Dear Jonas,

Your copper film of 1000 Ω per square has the dimensionless conductance g = Għ/e² = ħ/(e²R) = 4.11. Here G is the conductance of a cube of side L in d = 2 + ε dimensions (a square for the film), with both spin directions counted. For non-interacting electrons with time-reversal symmetry and without spin-orbit scattering (the orthogonal class), I derive below, for large g and small ε,

   d ln g / d ln L = ε − 1/(π²g).     (1)

The right side vanishes at g* = 1/(π²ε), which is the mobility edge. The correlation length diverges there with exponent 1/ε.

CONVENTIONS

I set ħ = 1 in the derivations. One spin species has the Hamiltonian H = p²/2m + V(r), where V is a random potential, and its conductivity is σ₁. The total is σ = 2σ₁, so g(L) = σ(L) L^ε / e². With v = p_x/m and volume Ω, both routes start from the zero-temperature Kubo-Greenwood formula

   σ₁ = (πe²/Ω) Tr[v δ(E−H) v δ(E−H)].

The volume goes to infinity before the level broadening goes to zero. Let G⁺ and G⁻ be the retarded and advanced Green functions, and let P₊₋ = Tr(v G⁺ v G⁻), with P₊₊ and P₋₋ defined likewise. Since δ(E−H) = i(G⁺ − G⁻)/2π,

   σ₁ = (e²/4πΩ)(2P₊₋ − P₊₊ − P₋₋).     (2)

The symbol ∫_q stands for ∫d^dq/(2π)^d. In both routes the sample size L cuts off wave numbers below 1/L, and the mean free path ℓ cuts off those above 1/ℓ. At d = 2,

   J ≡ ∫_q 1/q² = (1/2π) ln(L/ℓ).

In 2 + ε dimensions dJ/d ln L = L^(−ε)/2π, with the prefactor taken at leading order in ε.

FIRST ROUTE: STIFFNESS OF THE SIGMA MODEL

Step 1: the field. Take n replicas of anticommuting fields for G⁺ and n for G⁻. Because H is real, each field can be joined with its transpose into a doubled field, and the integral over the doubled fields gives the square root of a determinant. Let Λ be +1 on the retarded and −1 on the advanced block. Rotations T that mix the blocks change nothing except the infinitesimal term i0Λ. My premise is that the slow degrees of freedom are Q = T⁻¹ΛT, with the action of lowest order in gradients,

   S = K ∫d^dr tr(∇Q)².

For this class T is a unitary matrix with quaternion entries.

Step 2: K is a conductivity. Let T vary along x so that A = (∂ₓT)T⁻¹ is constant, anti-Hermitian and anticommuting with Λ. Then ∂ₓQ = T⁻¹[Λ,A]T and [Λ,A] = 2ΛA, so the twist costs

   S = −4KΩ tr A².     (3)

The same twist in the microscopic theory replaces p_x by p_x + iA. The Hamiltonian gains iAv − A²/2m. To second order in A, −½ Tr ln(E − H + i0Λ) changes by

   −(1/4m) Tr(GA²) − ¼ Tr(GAvGAv)
      = −tr A² [ (Tr G⁺ + Tr G⁻)/8m + P₊₋/4 ].

From v = i[H,x] and [x,v] = i/m one finds Tr G^±/m = −P_±±. The bracket is therefore (2P₊₋ − P₊₊ − P₋₋)/8, and (2) turns the cost into −(πσ₁/2e²)Ω tr A². The term linear in A has no trace, and for n → 0 the determinants do not weight the disorder average. Comparison with (3) gives

   K = πσ₁/(8e²).

By the Einstein relation σ₁ = e²νD, with ν the density of states per spin and D the diffusion constant, this is K = πνD/8.

Step 3: fast fluctuations on the twist. Write Q = T⁻¹qT with q = Λ exp(W), where W is anti-Hermitian and anticommutes with Λ. The action density is

   K tr(∇q + [q,A])²,

where A acts on the x component. Its three parts, to second order in W, are as follows.

 (a) tr(∇q)² = −tr(∇W)².

 (b) The cross term is proportional to tr(A q∂ₓq), with q∂ₓq = ∂ₓW − ½[W,∂ₓW] + … . The first piece is a total derivative. The second commutes with Λ, so its trace with A vanishes.

 (c) Since q² = 1, tr[q,A]² = 2 tr(qAqA) − 2 tr A². Moving Λ through gives qAqA = −exp(−W) A exp(W) A. Expansion yields

   tr[q,A]² = −4 tr A² + tr[W,A]² + … .

The term linear in W is proportional to tr([W,A]A) = 0.

Expand W = Σ w_a t_a with tr(t_a t_b) = −δ_ab. Part (a) becomes K Σ(∇w_a)², so ⟨w_a w_b⟩ = ½ δ_ab J/K. Define the number C by

   Σ_a tr[t_a,A]² = C tr A².

The averaged twist cost is then −4 tr A² (K − CJ/8) per volume, which means

   K(L) = K − CJ/8.     (4)

Step 4: the group factor. The off-diagonal blocks of t_a are B and −B†, where B is an n×n quaternion matrix. The normalised choices are B = ½E_ij e_μ, where E_ij has a single entry 1 and e_μ runs over the four quaternion units. Two sums are needed.

   Σ t_a² = −n, because each row collects 4n terms of weight 1/4.

   Σ t_a A t_a = ½A, because Σ_μ e_μ z̄ e_μ = −2z for any quaternion z.

With tr[t,A]² = 2 tr(tAtA) − 2 tr(t²A²) they give C = 1 + 2n, and the replica limit n → 0 gives C = 1.

Step 5: the flow. From (4) and σ = 2σ₁ with σ₁ = (8e²/π)K,

   dσ/d ln L = −2(8e²/π)(1/8)(1/2π) L^(−ε) = −(e²/π²) L^(−ε).     (5)

Differentiating g = σL^ε/e² gives dg/d ln L = εg − 1/π². Division by g gives (1).

SECOND ROUTE: INTERFERENCE OF REVERSED PATHS

This route uses neither the replicas nor the field Q. It sums the scattering series for the conductivity.

Step 1: the classical part. Let V be uncorrelated from point to point, with ⟨V(r)V(r′)⟩ = U δ(r−r′) and U = 1/(2πντ). The averaged Green functions are G^±(k) = 1/(−ξ ± i/2τ), where ξ is the energy measured from E. I assume that the wavelength is short compared with ℓ, so that ν and the speed u on the energy shell are constant over the width 1/τ. Then D = u²τ/d.

Without vertex corrections the ++ and −− terms of (2) vanish, because both poles in ξ lie in the same half plane. The remaining term is

   (e²/2π) ν (u²/d) ∫dξ/(ξ² + 1/4τ²) = (e²/2π) ν (u²/d) 2πτ = e²νD,

which is the Einstein relation. Ladder corrections vanish because the scattering is isotropic.

Step 2: the series for reversed paths. A path and its time reverse visit the same scatterers in opposite order. Their interference gives the maximally crossed diagrams. Time reversal lets me turn one of the two lines around, which makes the crossed series a ladder in the total momentum Q = k + k′. (From here on Q is a wave vector.) The step of this ladder is

   Π(Q) = ∫_k G⁺(k)G⁻(Q−k) = 2πν ⟨1/(1/τ + i u·Q)⟩ = 2πντ(1 − DτQ² + …),

where the angle average used ⟨(u·Q)²⟩ = u²Q²/d. The singular part of the geometric series is

   U/(1 − UΠ) = 1/(2πντ² DQ²).

Step 3: the correction to the conductivity. Insert this between the two velocities in the G⁺G⁻ part of (2). For Qℓ ≪ 1 the outgoing momentum is −k, so the velocities contribute −v_x². One spin species obtains

   δσ₁ = −(e²/2π) ∫_k v_x² |G⁺(k)|⁴ ∫_Q 1/(2πντ² DQ²).

The first integral is ν(u²/d) ∫dξ/(ξ² + 1/4τ²)² = ν(u²/d) 4πτ³ = 4πνDτ². Diagrams with one more impurity line across the crossed part contain integrals odd in k at Q = 0, so they do not contribute to the singular term. The factors ν, D and τ cancel:

   δσ₁ = −(e²/π) ∫_Q 1/Q² = −(e²/π) J.

Step 4: the flow. Two spin directions double the correction, so

   dσ/d ln L = −(2e²/π)(1/2π) L^(−ε) = −(e²/π²) L^(−ε).

This agrees with (5). The perturbation series gives the change of σ near the scale ℓ. To continue to larger L, I assume one-parameter scaling: d ln g/d ln L depends on g alone. Then the same differentiation as before gives (1).

THE MOBILITY EDGE

Equation (1) is linear in g, and a system that starts from gᵢ at length Lᵢ follows

   g(L) = g* + (gᵢ − g*)(L/Lᵢ)^ε,   g* = 1/(π²ε).

For gᵢ > g* the conductance grows and the system is a metal. Its conductivity tends to (e²/ħ)(gᵢ − g*)Lᵢ^(−ε), which vanishes linearly at the edge. For gᵢ < g* the conductance falls, and the system moves towards the insulator until g leaves the range where (1) was derived.

Define the correlation length ξ_c by |g(ξ_c) − g*| = g*. For a start close to the edge,

   ξ_c = Lᵢ [g*/|gᵢ − g*|]^(1/ε).

The exponent is therefore 1/ε. It is also the inverse of the slope of (1) with respect to ln g at g*, and that slope is 1/(π²g*) = ε.

THE OTHER TWO SYMMETRY CLASSES

Broken time-reversal symmetry (unitary class). In the first route B becomes a complex matrix. The sum Σ t_a A t_a then vanishes, because the contributions of E_ij and iE_ij cancel, and C = 2n → 0. In the second route a path and its reverse differ by a random phase, and their interference averages to zero. The 1/g term is absent in both. The next order then decides. I take as a premise, not derived here, that it is −b/g² with b > 0. The edge lies at g* = √(b/ε), the slope there is 2b/g*² = 2ε, and the exponent is 1/(2ε).

Strong spin-orbit scattering with time-reversal symmetry (symplectic class). In the first route B is a real m×m matrix with m → 0. The two sums become Σ t_a² = −m/2 and Σ t_a A t_a = −½A, so C = m − 1 → −1. Spin no longer labels two separate copies, hence K = πσ/(8e²), and

   dσ/d ln L = +(8e²/π)(1/8)(1/2π) L^(−ε) = +(e²/2π²) L^(−ε).

In the second route a closed path rotates the spin by a matrix S, and the reversed path rotates it by S⁻¹. Summed over spins, the interference carries the factor tr S². Without rotation this is 2. For fully random rotations S has eigenvalues exp(±iφ) with density (2/π) sin²φ on 0 < φ < π, and the average of 2 cos 2φ is −1. The correction changes sign and is halved, so both routes give

   d ln g / d ln L = ε + 1/(2π²g).

For ε ≥ 0 this expression has no zero at positive g.

YOUR FILM

I treat the film as a model: non-interacting electrons, phase-coherent over the length considered, with ε = 0. The sheet resistance is taken to hold at an assumed length L₀ = 10 nm, itself assumed to exceed the thickness and the mean free path. At L = 10 L₀ the one-loop flow gives these sheet resistances:

   orthogonal:   1060 Ω
   unitary:      1000 Ω (no change at this order)
   symplectic:   972.4 Ω

In the orthogonal case g falls by one tenth when L reaches L₀ exp(π²g/10) = 577 nm, with g taken at L₀. At ε = 0 the right side of (1) is negative for every positive g, so at this order the film has no mobility edge.

The role of ε shows if the same starting value g = 4.11 is placed in 2 + ε dimensions. It lies on the edge at ε = 1/(π²g) = 0.0247. For an assumed ε = 0.01 the edge is at g* = 10.1, above the starting value, and the model flows towards the insulator. For an assumed ε = 0.05 it is at g* = 2.03, below the starting value, and the model is a metal.

Does a given g grow or shrink as the sample gets larger? The plot shows the right side of (1) against g for ε = 0.05, ε = 0.01 and ε = 0, with your film's g = 4.11 marked. At that value only the curve for ε = 0.05 is positive; the curve for ε = 0.01 crosses zero at a larger g, and the one for ε = 0 stays negative throughout.

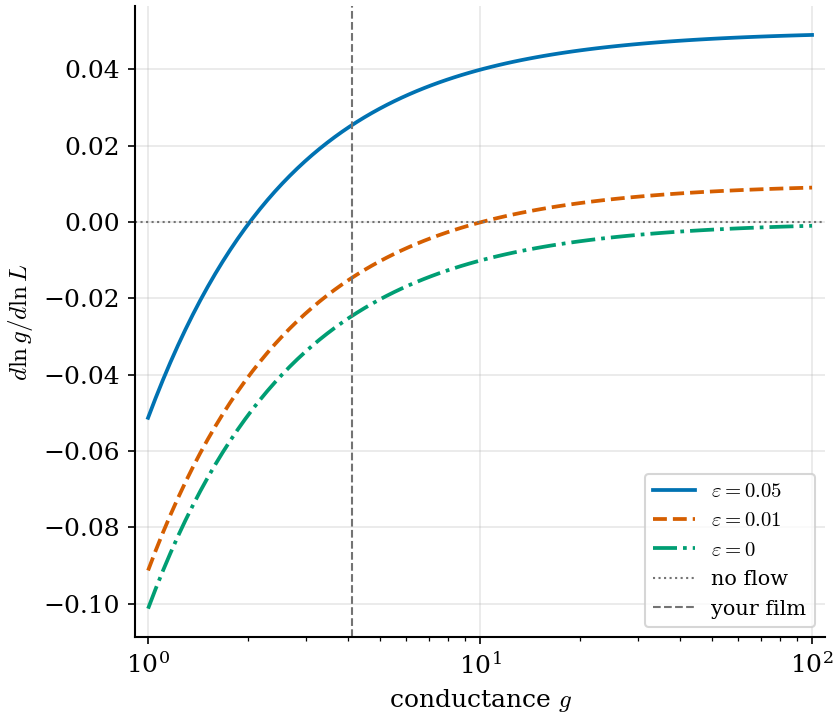

WHAT EACH ROUTE ASSUMES

Both routes assume non-interacting electrons, phase coherence up to L, large g, and small ε, so that g* is large as well and the coefficient of 1/g may be taken at d = 2.

The first route assumes in addition that the slow modes are the matrices Q with the two-gradient action, that the limit n → 0 may be taken in a result found for whole n, and that fluctuations may be kept to Gaussian order. One-parameter scaling then follows within the model, because K is its single coupling. The identification of K with the conductivity did not need weak disorder.

The second route assumes isotropic, uncorrelated scatterers and a wavelength short compared with ℓ. It keeps the singular part of the crossed series at small Q. One-parameter scaling is a separate premise there, since the diagrams give the first correction and not the flow.

Yours,
Clara